# Solution key: oxygen bookkeeping in the Ohnishi contrast of PS-b-PEO

**Problem.** A film of polystyrene-b-poly(ethylene oxide) exposes pure PS and pure PEO domains to the same flux of argon ions. The gas supplies no oxygen. The Ohnishi estimate takes the etch rate of each block as proportional to $N/(N_C-N_O)$, where $N$ counts all atoms of a repeat unit, hydrogen included, and $N_C$ and $N_O$ count its carbon and oxygen atoms. The contrast $S$ is the etch rate of PEO divided by that of PS.

(a) Derive the estimate and locate the assumption that each oxygen atom of the polymer carries away one carbon atom.
(b) Drop this assumption and derive the first correction to the contrast.
(c) Evaluate the correction for PS-b-PEO.
(d) Decide whether a required contrast of 3 is met.
(e) Compare the sensitivity with that of PMMA over PS.

## (a) Where the assumption enters (5 marks)

**Premises.** Etching is steady, so the atoms leave in the proportions of the repeat unit. The ion flux is $J$. Each ion ejects $Y$ carbon atoms beyond those that leave bound to oxygen of the polymer. Hydrogen and oxygen leave at no further cost in ions. Both blocks have the same $Y$ and the same number of atoms per volume, $n$.

Let $m$ be the number of repeat units removed per area and time. One unit fills the volume $N/n$, so the etch rate is

$$v=\frac{mN}{n}.$$

Let each oxygen atom carry away $\eta$ carbon atoms on average. The carbon balance is then

$$mN_C = JY+\eta\, mN_O .$$

For $N_C>\eta N_O$ it gives

$$m=\frac{JY}{N_C-\eta N_O},\qquad v=\frac{JY}{n}\,\frac{N}{N_C-\eta N_O}.$$

The Ohnishi form follows on setting $\eta=1$, which means that all oxygen leaves as CO. **The assumption therefore enters through the carbon balance, as the coefficient of $N_O$.** The prefactor $JY/n$ cancels in the contrast.

| Repeat unit | $N$ | $N_C$ | $N_O$ | $N/(N_C-N_O)$ |
|---|---:|---:|---:|---:|
| PEO, C₂H₄O | 7 | 2 | 1 | 7 |
| PS, C₈H₈ | 16 | 8 | 0 | 2 |
| PMMA, C₅H₈O₂ | 15 | 5 | 2 | 5 |

The uncorrected contrast of PEO over PS is $S_0=7/2$.

## (b) The first correction (6 marks)

Let a fraction $f_w$ of the oxygen atoms leave in H₂O, a fraction $f_d$ in CO₂, and the rest in CO. An oxygen atom carries no carbon in H₂O, half a carbon atom in CO₂ and one in CO. Hence

$$\eta=\tfrac12 f_d+(1-f_w-f_d)=1-\delta,\qquad \delta=f_w+\tfrac12 f_d .$$

Since $f_w+f_d\le1$, the deficit $\delta$ lies between 0 and 1.

For any block with $N_C>N_O$, define $r=N_O/(N_C-N_O)$. The denominator of the rate becomes

$$N_C-(1-\delta)N_O=(N_C-N_O)(1+r\delta).$$

For a removed block A and a remaining block B this gives

$$S=S_0\,\frac{1+r_B\delta_B}{1+r_A\delta_A}.$$

Expansion to first order in both deficits yields

$$\boxed{\frac{S-S_0}{S_0}\simeq -r_A\delta_A+r_B\delta_B}$$

A deficit in the removed block lowers the contrast, because more of its carbon must be ejected by ions.

## (c) Size in PS-b-PEO (4 marks)

PS contains no oxygen, so $r_B=0$. PEO has $r_A=1$. With $\delta$ now denoting the deficit of PEO,

$$S=\frac{7}{2(1+\delta)}=\frac72\left(1-\delta+\frac{\delta^2}{1+\delta}\right).$$

The first correction is $-\delta$ relative to $S_0$, and the last term is the complete remainder.

Take the assumed model fractions $f_w=$ 0.10 and $f_d=$ 0.10. They give $\delta=$ 0.150.

| Treatment | Contrast | Change relative to $S_0$ |
|---|---:|---:|
| $\delta=0$ | 3.500 | 0 |
| First order | 2.975 | −15 % |
| Full expression | 3.043 | −13.0 % |

The effect on the remaining block follows from the time needed to clear a PEO thickness $t$. During this time PS loses

$$\ell=\frac{t}{S}=\frac{2t}{7}(1+\delta).$$

For $t=$ 20 nm the loss rises from 5.71 nm at $\delta=0$ to 6.57 nm, an increase of 0.857 nm. The loss is linear in $\delta$, so its first correction is already complete. These values belong to the model with the assumed fractions.

## (d) The required contrast (3 marks)

The condition $S\ge3$ reads

$$\frac{7}{2(1+\delta)}\ge3\quad\Longrightarrow\quad \delta\le\frac16 .$$

The first-order expression would instead require

$$\frac72(1-\delta)\ge3\quad\Longrightarrow\quad \delta\le\frac17 .$$

The model value $\delta=$ 0.150 lies between these two limits. **The requirement is met**, although the first-order contrast falls below 3. The decision therefore needs the full expression: the positive remainder $S_0\delta^2/(1+\delta)$ lifts the contrast above the limit.

The deficit $\delta$ of PEO is varied in the plot of the contrast over PS, with $S_0=7/2$ held fixed. The first-order line crosses the required contrast of 3 before the model value $\delta=$ 0.150, and the full expression crosses it only after that value.

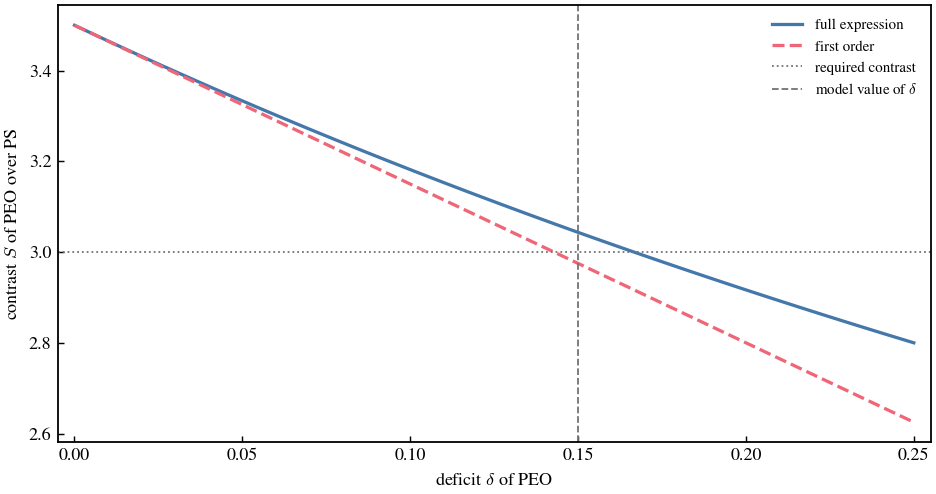

## (e) Comparison with PMMA over PS (2 marks)

For PMMA, $r=2/3$, and the uncorrected contrast over PS is $5/2$. At equal deficit $\delta$, the first relative correction is $-2\delta/3$, compared with $-\delta$ for PEO. The PEO estimate is more sensitive because its single oxygen atom is set against a difference $N_C-N_O$ of one.

The ratio of the two contrasts is

$$\frac{S_{\mathrm{PEO/PS}}}{S_{\mathrm{PMMA/PS}}}
=\frac{7(3+2\delta)}{15(1+\delta)} .$$

Its derivative with respect to $\delta$ is $-7/[15(1+\delta)^2]$, so the ratio falls from $7/5$ at $\delta=0$ to $7/6$ at $\delta=1$. It stays above 1 throughout. Under the stated premises and with equal deficits, dropping the assumption reduces the advantage of PEO over PMMA but does not reverse their order.